A terahertz laser stops working when electrons leave its upper level too quickly. Two contour maps with the same contour quantity can tell you the lattice temperature at which this happens, although neither map plots it. The shared quantity is $W$, the rate at which electrons drop from the upper to the lower laser level by emitting a longitudinal-optical (LO) phonon.

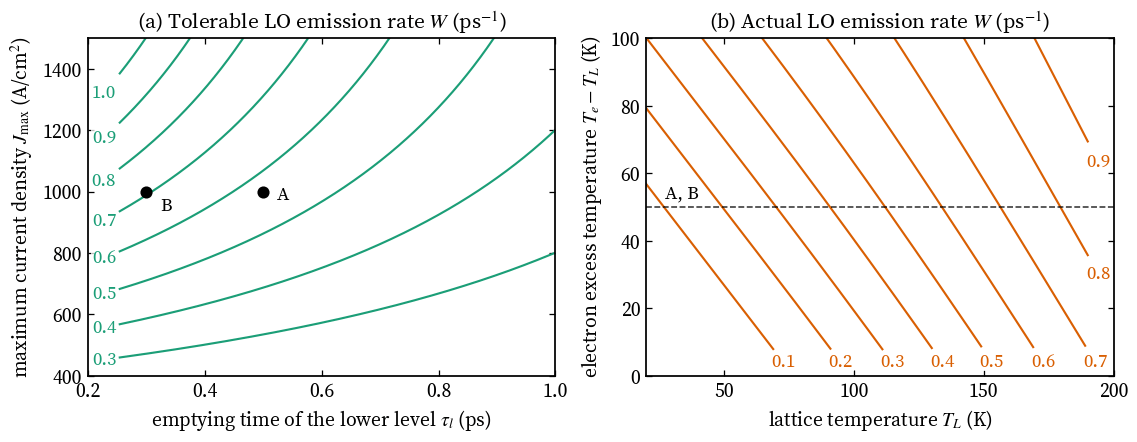

The maps come from a model of a GaAs quantum well emitting 15 meV photons. Panel (a) gives the $W$ at which the threshold current reaches the largest current the structure can carry. Panel (b) gives the $W$ that the temperatures produce. Lasing ends where the two are equal.

**1. Turn the design into a rate.** Point A lies between two contours in (a). Go vertically through it: the 0.5 contour passes at about 860 A/cm² and the 0.6 contour at about 1070. A is at 1000, so

$$W\approx0.5+0.1\times\frac{1000-860}{1070-860}\approx0.57\ \text{ps}^{-1}.$$

**2. Carry the rate across.** In (b), stay on the dashed line, where the electrons are 50 K hotter than the lattice. It meets the 0.5 contour near 112 K and the 0.6 contour near 134 K. Two thirds of the way between them is 127 K, the limit for A.

**3. Do it for B.** This point lies almost on a contour, so one crossing in (b) is enough. Read its temperature and subtract A's: emptying the lower level 0.2 ps faster should gain you about 30 K.

**4. Price the gain.** Follow B's contour in (a) to the right until it is above A. The height there is the current density that would buy the same temperature without faster emptying: roughly 300 A/cm² more than A has.

**5. Read the slopes in (b).** Use the axis values, since the two scales differ. Moving down the 0.1 contour from 50 to 20 K of excess takes you about 30 K to the right. Lattice and electron heating trade one for one, so only their sum, the electron temperature $T_e$, matters. Now make the same descent on the 0.7 contour. The lattice gains only about 24 K, so $T_e$ has to fall by about 6 K to keep $W$ constant. The warm lattice is adding something of its own: it already holds phonons, and these stimulate the emission of more. A contour steeper than $-1$ is the mark of that effect.

To test another current limit, emptying time or excess temperature, move the point in (a) or the line in (b) and repeat steps 1 and 2. The contours hold only for this well and photon energy, a threshold inversion of 5×10⁹ cm⁻² and a 5 ps upper-level lifetime against other decay; otherwise, redraw them. The model keeps your three settings fixed on warming and the electrons thermally distributed, and leaves out thermal refilling of the lower level. Such simplifications can shift the limit by tens of kelvin, so treat the result as an estimate, not a ceiling for real devices.